# Roughness bound for mounds without slope selection

A growing surface whose uphill adatom current weakens on steep slopes, but never vanishes there, has no preferred facet angle. In the model below this current falls off as the inverse of the slope on steep slopes, and the height variance obeys a ceiling that is linear in time:

$$
W(t)^2\le W(0)^2+2\nu m_0^2\,t .
$$

The derivation below uses conservation of volume, integration by parts and one elementary inequality. It then gives a sharper ceiling for a cell of fixed size and evaluates both ceilings for a model film.

## 1. Premises and conventions

Let $h(\mathbf r,t)$ be the surface height in a frame that moves upward with the mean growth rate. Uniform deposition therefore does not appear in the equation of motion. The height obeys

$$
\partial_t h=-\nu\,\nabla\!\cdot\!\left[\frac{\nabla h}{1+|\nabla h|^2/m_0^2}\right]-K\,\nabla^4 h ,
\qquad \nabla^4=(\nabla^2)^2 .
$$

The premises are these:

- The coefficients $\nu$, $m_0$ and $K$ are positive constants. Their units are length²/time for $\nu$, none for the slope $m_0$, and length⁴/time for $K$.
- The domain is a rectangle with periodic boundary conditions. Its longer side is $L$.
- The solution $h$ is smooth during the time interval considered.
- Deposition noise is absent.

Angle brackets denote the average over the rectangle. The height fluctuation and the roughness are

$$
u=h-\langle h\rangle,\qquad W^2=\langle u^2\rangle .
$$

Thus $W$ is the root-mean-square (rms) roughness, and $W^2$ is the height variance.

The equation can be written as a conservation law, $\partial_t h=-\nabla\cdot\mathbf J$, with

$$
\mathbf J=\frac{\nu\nabla h}{1+|\nabla h|^2/m_0^2}+K\nabla\nabla^2h .
$$

The first part of $\mathbf J$ points along $\nabla h$, which is uphill. For a slope of magnitude $m$ its size is

$$
j(m)=\frac{\nu m}{1+m^2/m_0^2}.
$$

This is positive for every $m>0$, so no nonzero slope makes the uphill current vanish. That is the meaning of "without slope selection" here.

## 2. The mean height is constant

The average of a divergence over a periodic cell is zero, because the fluxes through opposite sides cancel. Hence

$$
\frac{d\langle h\rangle}{dt}=-\langle\nabla\cdot\mathbf J\rangle=0 .
$$

It follows that $\partial_t u=\partial_t h$. Since $u$ and $h$ differ by a constant in space, their spatial derivatives also agree. Differentiating the variance gives

$$
\frac{dW^2}{dt}=2\langle u\,\partial_t u\rangle=2\langle u\,\partial_t h\rangle .
$$

The two terms of the equation of motion can now be treated separately.

## 3. The uphill current feeds the variance

Define the positive factor

$$
M=\frac{1}{1+|\nabla u|^2/m_0^2}.
$$

The product rule gives

$$
u\,\nabla\cdot(M\nabla u)=\nabla\cdot(uM\nabla u)-M|\nabla u|^2 .
$$

The first term on the right averages to zero by periodicity. Therefore

$$
-\nu\langle u\,\nabla\cdot(M\nabla u)\rangle
=+\nu\left\langle\frac{|\nabla h|^2}{1+|\nabla h|^2/m_0^2}\right\rangle .
$$

This contribution is nonnegative: the uphill current moves material from low regions to high ones and raises the variance.

## 4. The curvature term removes variance

For two smooth periodic functions $u$ and $v$,

$$
u\nabla^2v-v\nabla^2u=\nabla\cdot(u\nabla v-v\nabla u).
$$

The right side averages to zero, so $\langle u\nabla^2v\rangle=\langle v\nabla^2u\rangle$. Setting $v=\nabla^2u$ gives

$$
\langle u\nabla^4u\rangle=\langle(\nabla^2u)^2\rangle .
$$

The curvature term thus contributes $-K\langle(\nabla^2h)^2\rangle$ to $\langle u\,\partial_th\rangle$. Adding both contributions and restoring the factor 2 yields the variance balance

$$
\boxed{\;
\frac{dW^2}{dt}
=2\nu\left\langle\frac{|\nabla h|^2}{1+|\nabla h|^2/m_0^2}\right\rangle
-2K\langle(\nabla^2h)^2\rangle .
\;}
$$

This is an equality under the stated premises. No small-slope expansion has been made.

## 5. A ceiling on the feeding term

Write $s=|\nabla h|^2\ge0$. Then

$$
\frac{s}{1+s/m_0^2}
=m_0^2-\frac{m_0^2}{1+s/m_0^2}<m_0^2 .
$$

The inequality holds at every point, whatever the local slope. Averaging preserves it. The curvature contribution is at most zero, so dropping it can only raise the right side of the balance:

$$
\frac{dW^2}{dt}<2\nu m_0^2 .
$$

Integration from $0$ to $t$ gives the result:

$$
\boxed{\;W(t)^2\le W(0)^2+2\nu m_0^2t .\;}
$$

Equality holds at $t=0$, and the inequality is strict for $t>0$. For nonnegative $a$ and $b$, $\sqrt{a+b}\le\sqrt a+\sqrt b$. The roughness itself therefore satisfies

$$
W(t)\le W(0)+m_0\sqrt{2\nu t}.
$$

The right side does not contain $L$ or $K$. The same ceiling holds for every size of the periodic cell and every positive strength of the curvature term.

## 6. What the bound says about a growth exponent

Suppose that a family of ever larger cells supports a growth law $W\simeq Ct^\beta$ over an ever longer time range, with $C>0$ and with $W(0)$ bounded. Dividing the bound by $t$ gives

$$
C^2t^{2\beta-1}\lesssim\frac{W(0)^2}{t}+2\nu m_0^2 .
$$

The right side stays bounded as $t$ grows. The left side would diverge if $\beta$ exceeded $1/2$. Hence $\beta\le1/2$, and if $\beta=1/2$ then $C\le m_0\sqrt{2\nu}$.

This limits the long-time power law. It does not limit the local slope of a log-log plot to $1/2$ at each instant. To see this, linearise the equation for slopes much smaller than $m_0$:

$$
\partial_t h=-\nu\nabla^2h-K\nabla^4h .
$$

A ripple of wavenumber $q$ then grows as $e^{\sigma t}$ with $\sigma=\nu q^2-Kq^4$, which is positive for $0<q^2<\nu/K$. In this linear stage

$$
\frac{d\ln W}{d\ln t}=\sigma t ,
$$

which passes $1/2$ at $t=1/(2\sigma)$. A sufficiently small initial amplitude keeps the slopes small up to that time. A steep early segment of a log-log plot is therefore compatible with the ceiling.

## 7. The rate constant cannot be lowered

A single ripple tests the factor in the bound. Take

$$
h=A\cos(qx),\qquad a=\frac{Aq}{m_0},
$$

in a cell that holds a whole number of ripple periods. With $\varphi=qx$, the feeding term contains the average of

$$
\frac{m_0^2a^2\sin^2\varphi}{1+a^2\sin^2\varphi}
=m_0^2\left[1-\frac1{1+a^2\sin^2\varphi}\right].
$$

A shift of $\varphi$ by $\pi/2$ replaces the sine by a cosine without changing the average. The substitution $z=\tan\varphi$ then gives

$$
\frac1\pi\int_{-\pi/2}^{\pi/2}\frac{d\varphi}{1+a^2\cos^2\varphi}
=\frac1\pi\int_{-\infty}^{\infty}\frac{dz}{1+a^2+z^2}
=\frac1{\sqrt{1+a^2}} .
$$

The curvature average is $\langle(\nabla^2h)^2\rangle=q^4A^2/2$. At the instant when the surface has this shape, the variance balance becomes

$$
\frac{dW^2}{dt}
=2\nu m_0^2\left(1-\frac1{\sqrt{1+a^2}}\right)-Kq^4A^2 .
$$

Because $A=am_0/q$, the last term equals $Km_0^2q^2a^2$. Now let $a$ increase and choose $q=q_0/a^2$, with $q_0$ a fixed wavenumber. The cell length increases with the ripple period. The curvature loss becomes $Km_0^2q_0^2/a^2$ and tends to zero, while the feeding term tends to $2\nu m_0^2$.

Thus $2\nu m_0^2$ is the least upper bound of $dW^2/dt$ over all smooth profiles and all cell sizes. A smaller constant would fail for some ripple. This statement concerns the instantaneous rate; it does not assert that a solution maintains that rate.

## 8. A sharper ceiling for a fixed cell

The curvature loss can be retained when $L$ is known. Expand the fluctuation in Fourier modes:

$$
u=\sum_{\mathbf k\ne0}u_{\mathbf k}e^{i\mathbf k\cdot\mathbf r}.
$$

The mode $\mathbf k=0$ is absent because $\langle u\rangle=0$. The smallest remaining wavenumber is $k_1=2\pi/L$. Parseval's theorem gives

$$
\langle(\nabla^2u)^2\rangle
=\sum_{\mathbf k\ne0}|\mathbf k|^4|u_{\mathbf k}|^2
\ge k_1^4\sum_{\mathbf k\ne0}|u_{\mathbf k}|^2
=k_1^4W^2 .
$$

Define

$$
b=2\nu m_0^2,\qquad g=2Kk_1^4 .
$$

The variance balance then implies

$$
\frac{dW^2}{dt}+gW^2\le b .
$$

Multiplication by the positive factor $e^{gt}$ turns the left side into a total derivative:

$$
\frac{d}{dt}\left(e^{gt}W^2\right)\le b\,e^{gt}.
$$

Integrating from $0$ to $t$ and dividing by $e^{gt}$ gives

$$
\boxed{\;
W(t)^2\le W(0)^2e^{-gt}+\frac bg\left(1-e^{-gt}\right).
\;}
$$

Since $e^{-gt}\le1$ and $1-e^{-gt}\le gt$, this ceiling never lies above the linear one. For $g\to0$ at fixed $t$ it becomes $W(0)^2+bt$.

At long times the ceiling approaches

$$
\frac bg=\frac{\nu m_0^2L^4}{16\pi^4K}.
$$

A fixed cell therefore cannot sustain $W\propto t^{1/2}$ without end. The linear ceiling is the one that is uniform in $L$.

## 9. Numerical illustration: a model of Ag(111) growth to 1000 ML

Consider a model film for homoepitaxy on Ag(111), where 1 ML is one complete atomic layer. The layer spacing is assumed to be $d=0.25$ nm, and the curvature coefficient is assumed to be $K=100$ nm⁴/s. The given conditions are a deposition rate $F=0.1$ ML/s, an initial rms roughness $w_0=1$ layer, and a square periodic cell of side $L=200$ nm. The results belong to this model and are not measured properties of silver.

**Link to the deposition rate.** On a slope $m$ the terraces have width $\ell=d/m$. Assume that every adatom landing on a terrace joins the ascending step and none crosses the descending edge. An atom that lands at distance $x$ from the descending edge moves uphill by $\ell-x$. For uniform deposition the mean displacement is

$$
\frac1\ell\int_0^\ell(\ell-x)\,dx=\frac\ell2 .
$$

Deposited volume per area and time is $Fd$. Multiplying it by the mean displacement gives the volume current per unit length of step:

$$
j=Fd\,\frac\ell2=\frac{Fd^2}{2m}.
$$

For $m\gg m_0$ the continuum current is $j\simeq\nu m_0^2/m$. The model's coefficients are chosen so that the two expressions agree:

$$
\nu m_0^2=\frac{Fd^2}{2},\qquad b=2\nu m_0^2=Fd^2 .
$$

With the coverage $\theta=Ft$ in layers, the linear ceiling becomes

$$
\frac{W}{d}\le\sqrt{w_0^2+\theta}.
$$

For a flat start this is $\sqrt\theta$. Independent random arrivals that stay on their own sites give the same rms roughness, because a Poisson-distributed number with mean $\theta$ has variance $\theta$.

**Evaluation.** The rate constant is $b=0.00625$ nm²/s. The cell gives $g=1.95 \times 10^{-4}$ s⁻¹. The two ceilings are as follows.

| Coverage (ML) | Time (s) | Linear ceiling (layers) | Linear ceiling (nm) | Fixed-cell ceiling (nm) |
|---:|---:|---:|---:|---:|
| 10 | 100 | 3.32 | 0.829 | 0.825 |
| 100 | 1000 | 10.0 | 2.51 | 2.39 |
| 1000 | 10000 | 31.6 | 7.91 | 5.25 |

At 1000 ML the model film has a mean thickness of 250 nm. The linear ceiling allows an rms roughness of at most 7.91 nm, or 3.16 % of that thickness. Retaining the curvature loss in the given cell lowers the ceiling to 5.25 nm. Its long-time limit is $\sqrt{b/g}=5.66$ nm, so continued deposition in this cell cannot carry the model's roughness beyond that value.

The linear ceiling is compared with the fixed-cell ceiling as the coverage increases, with $L=200$ nm, $K=100$ nm⁴/s, $F=0.1$ ML/s, $d=0.25$ nm and $w_0=1$ layer held fixed. The two nearly coincide at low coverage; later the linear ceiling keeps rising, while the fixed-cell ceiling levels off at $\sqrt{b/g}$.

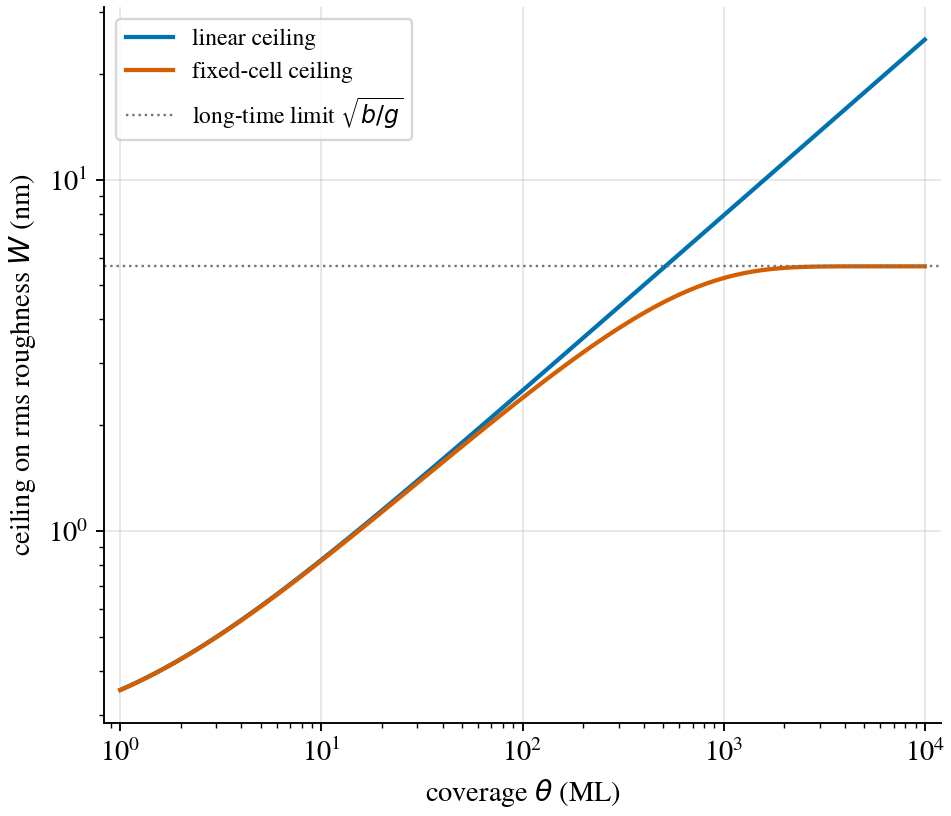

